# Steady tin coverage on a collector hit by tin ions and tin neutrals

**Question.** A molybdenum grazing-incidence collector faces a tin discharge source. Tin neutrals arrive and stick. Tin ions arrive too: some of them stay in the surface, and all of them can sputter. Where an ion meets tin it removes tin, and where it meets bare molybdenum it removes mirror.

What tin coverage does the surface settle at, and how fast does the mirror erode in that state? Does the answer survive the fact that the source is pulsed? And can I choose the ion flux so that the mirror is both free of tin and free of erosion?

---

## Answer

For constant fluxes, the steady coverage and the mirror loss rate are

$$c_*=\frac{F_n+sF_i}{Y_tF_i},\qquad R_m=Y_mF_i(1-c_*),$$

provided $F_n+sF_i\le Y_tF_i$. For a pulsed source the same formulas hold with time-averaged fluxes, if $c_*$ is read as the coverage averaged over arriving ions. With sticking neutrals present, no finite ion flux gives a mirror free of both tin and erosion.

### Premises and conventions

All fluxes are particles per unit time and per unit area **of the mirror surface**.

1. Tin occupies a single top layer with $N_s$ sites per unit area. A fraction $c$ of the sites holds tin, with $0\le c\le1$, and the rest is bare mirror. Tin that lands on tin moves to a bare site.
2. $F_n$ is the flux of neutrals that stick, so the sticking probability is already included. It does not depend on $c$. Neutrals do not sputter.
3. $F_i>0$ is the flux of all incident ions. Each ion is retained in the top layer with probability $s$, independent of $c$.
4. An ion that hits tin removes on average $Y_t>0$ tin atoms that were there before. An ion that hits bare mirror removes on average $Y_m$ mirror atoms. The incoming ion itself is counted through $s$ and not through $Y_t$.
5. Ions land without regard to where the tin sits. Sputtered atoms do not return, and tin leaves by no other route.

### Step 1: the tin balance

Take an area $A$ and a short time $dt$. The tin gained is $F_nA\,dt$ from neutrals and $sF_iA\,dt$ from retained ions.

Of the $F_iA\,dt$ incident ions, a fraction $c$ hits tin by premise 5. They remove $Y_t\,c\,F_iA\,dt$ tin atoms. The tin inventory is $N_scA$, so division by $A\,dt$ gives

$$N_s\frac{dc}{dt}=F_n+sF_i-Y_tF_i\,c. \tag{1}$$

The gain does not depend on $c$, whereas the loss is proportional to it. This is what allows the coverage to settle.

### Step 2: the steady state and its condition

For constant fluxes, setting $dc/dt=0$ in (1) gives

$$c_*=\frac{F_n+sF_i}{Y_tF_i}=\frac{F_n/F_i+s}{Y_t}. \tag{2}$$

The site density has dropped out. A coverage cannot exceed 1, so (2) describes a steady state if

$$F_n\le (Y_t-s)F_i. \tag{3}$$

If $Y_t\le s$ and $F_n>0$, no ion flux satisfies (3): each ion then brings at least as much tin as it can remove from a full layer.

### Step 3: the surface does go there

Subtract the steady balance from (1):

$$\frac{d(c-c_*)}{dt}=-\frac{c-c_*}{\tau},\qquad \tau=\frac{N_s}{Y_tF_i}.$$

With initial coverage $c_0$ the solution is

$$c(t)=c_*+(c_0-c_*)e^{-t/\tau}. \tag{4}$$

This is a weighted mean of $c_0$ and $c_*$. If both lie between 0 and 1, so does $c(t)$ at every later time, and the premises remain consistent.

If (2) instead gives a number above 1, that number is not a coverage. Starting from $c_0<1$, equation (4) reaches $c=1$ at

$$t_{\rm close}=\tau\ln\frac{c_*-c_0}{c_*-1}.$$

At that moment the tin gain still exceeds the loss by $F_n+sF_i-Y_tF_i>0$. The layer closes and a second one must begin, which ends the single-layer description.

### Step 4: mirror erosion

A fraction $1-c$ of the ions hits bare mirror, and each of these removes $Y_m$ mirror atoms on average. In the steady state the loss per unit area and time is therefore

$$R_m=Y_mF_i(1-c_*).$$

Inserting (2) shows how it depends on the two fluxes:

$$R_m=\frac{Y_m}{Y_t}\left[(Y_t-s)F_i-F_n\right]. \tag{5}$$

By (3) the bracket is not negative. It vanishes when the tin layer just closes. If the mirror has $n_m$ atoms per unit volume, its surface recedes at the area-averaged speed $R_m/n_m$.

### Step 5: what pulsing changes

Now let $F_n(t)$ and $F_i(t)$ vary in time, with $c$ staying between 0 and 1. Write $\Phi_n$ and $\Phi_i$ for their time integrals over some interval, and $\Delta c$ for the change in coverage. Integrating (1) gives

$$N_s\Delta c=\Phi_n+s\Phi_i-Y_t\int cF_i\,dt.$$

The mirror atoms lost per unit area are $L=Y_m\int(1-c)F_i\,dt$. Solving the balance for $\int cF_i\,dt$ and substituting yields

$$L=\frac{Y_m}{Y_t}\left[(Y_t-s)\Phi_i-\Phi_n+N_s\Delta c\right]. \tag{6}$$

The order and shape of the pulses do not appear explicitly; they enter through $\Delta c$.

Once the coverage repeats from pulse to pulse, $\Delta c=0$ over one period. The balance then reads

$$\bar c\equiv\frac{\int cF_i\,dt}{\Phi_i}=\frac{\Phi_n+s\Phi_i}{Y_t\Phi_i}. \tag{7}$$

This is (2) with fluxes replaced by their integrals over a period. The average $\bar c$ is weighted by arriving ions, which is the average that sets erosion.

The repeating state is approached because the difference between two solutions of (1) shrinks by the factor $e^{-Y_t\Phi_i/N_s}$ in each period.

The coverage also has a limited swing. Its total rise within a period cannot exceed the total tin gain, so

$$c_{\max}-c_{\min}\le\delta=\frac{\Phi_n+s\Phi_i}{N_s}. \tag{8}$$

Since $\bar c$ lies between $c_{\min}$ and $c_{\max}$, the instantaneous coverage stays within $\delta$ of $\bar c$.

### Step 6: can it be clean and uneroded?

Keep $F_n>0$ fixed and ask for a steady coverage $c$. Equation (2) requires

$$F_i=\frac{F_n}{Y_tc-s},\qquad \frac{s}{Y_t}<c\le1,$$

where $Y_t>s$. The price in mirror atoms is

$$R_m=Y_mF_n\frac{1-c}{Y_tc-s},\qquad
\frac{dR_m}{dc}=-\frac{Y_mF_n(Y_t-s)}{(Y_tc-s)^2}. \tag{9}$$

For $Y_m>0$ the derivative is negative: a cleaner mirror erodes faster. Erosion vanishes at $c=1$, where the mirror is fully covered. As $c$ approaches $s/Y_t$ from above, the required ion flux and the erosion both grow without bound. The retained ions set this lower limit on the tin coverage.

### Numerical illustration: a model molybdenum collector

Let neutrals and ions travel in straight lines from the source and meet the mirror at grazing angle $\theta$, measured from the surface. A stream with flux $J$ through a plane normal to its path spreads over a larger mirror area, so it delivers $J\sin\theta$ per unit mirror area. With sticking probability $\eta$,

$$F_i=J_i\sin\theta,\qquad F_n=\eta J_n\sin\theta.$$

The surface parameters below are assumed, so the results belong to this model and are not measured properties of molybdenum. The yields, $s$ and $\eta$ refer to the stated angle and the model's ion energies.

| Quantity | Value | Status |
|---|---:|---|
| Mean ion flux $J_i$ | 10¹² cm⁻² s⁻¹ | given |
| Mean neutral flux $J_n$ | 1.5 × 10¹² cm⁻² s⁻¹ | given |
| Grazing angle $\theta$ | 0.25 rad | given |
| Pulse rate | 5000 s⁻¹ | given |
| Operating time | 4 × 10⁵ s | given |
| Sticking probability $\eta$ | 0.5 | assumed |
| Ion retention probability $s$ | 0.3 | assumed |
| Tin yield $Y_t$ | 2 | assumed |
| Mirror yield $Y_m$ | 0.8 | assumed |
| Tin site density $N_s$ | 10¹⁵ cm⁻² | assumed |
| Mirror atom density $n_m$ | 6 × 10²² cm⁻³ | assumed |

**Fluxes on the mirror.** The projection gives $F_i$ = 2.47 × 10¹¹ cm⁻² s⁻¹ and $F_n$ = 1.86 × 10¹¹ cm⁻² s⁻¹.

**Coverage.** Equation (2) gives $c_*$ = 0.525. It is below 1, so condition (3) is met. The factor $\sin\theta$ cancels from this ratio, but it remains in the erosion rate.

**Settling time.** The mean ion flux gives $\tau$ = 2020 s. The operating time equals 198 of these time constants. Within one pulse period, (8) limits the swing in coverage to 5.2 × 10⁻⁸, so the repeating state stays between bare and full coverage.

**Erosion.** The steady loss is $R_m$ = 9.40 × 10¹⁰ cm⁻² s⁻¹, and the surface recedes at 1.57 × 10⁻⁵ nm/s.

For a mirror that starts clean, use (6) with the mean fluxes held constant and $\Delta c=c_*(1-e^{-T/\tau})$, where $T$ is the operating time. The total loss is **6.30 nm**. Of this, 0.0350 nm comes from the term $N_s\Delta c$: the mirror is less protected while its tin layer is still forming. The same ions on a mirror kept free of tin would remove 13.2 nm.

**Changing the fluxes.** Doubling the ion flux at unchanged neutral flux lowers the steady coverage to 0.338 and multiplies the steady erosion rate by 2.79. The factor exceeds 2 because there are twice as many ions and a larger share of them hits bare mirror. At the original ion flux, the tin layer would just close at an incident neutral flux $J_n$ = 3.40 × 10¹² cm⁻² s⁻¹, where the model's steady mirror erosion falls to zero.

How much mirror does a cleaner surface cost? The plot shows the steady erosion (9) per sticking neutral against the coverage set by the choice of ion flux, with $F_n$, $s$ = 0.3, $Y_t$ = 2 and $Y_m$ = 0.8 held fixed. The erosion reaches zero only under a full tin layer, and it climbs ever more steeply as the coverage falls towards its lower limit $s/Y_t$ = 0.15.

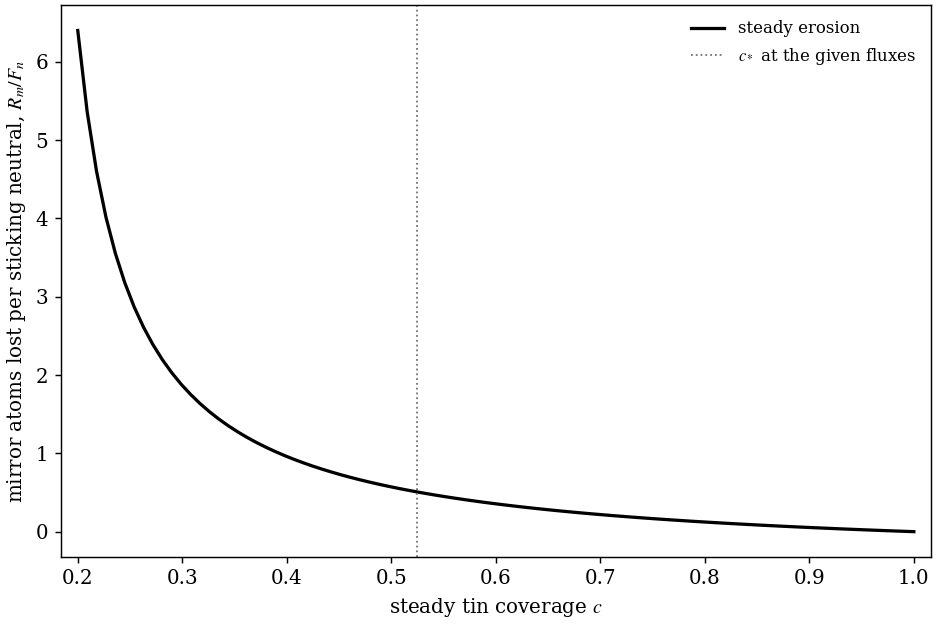

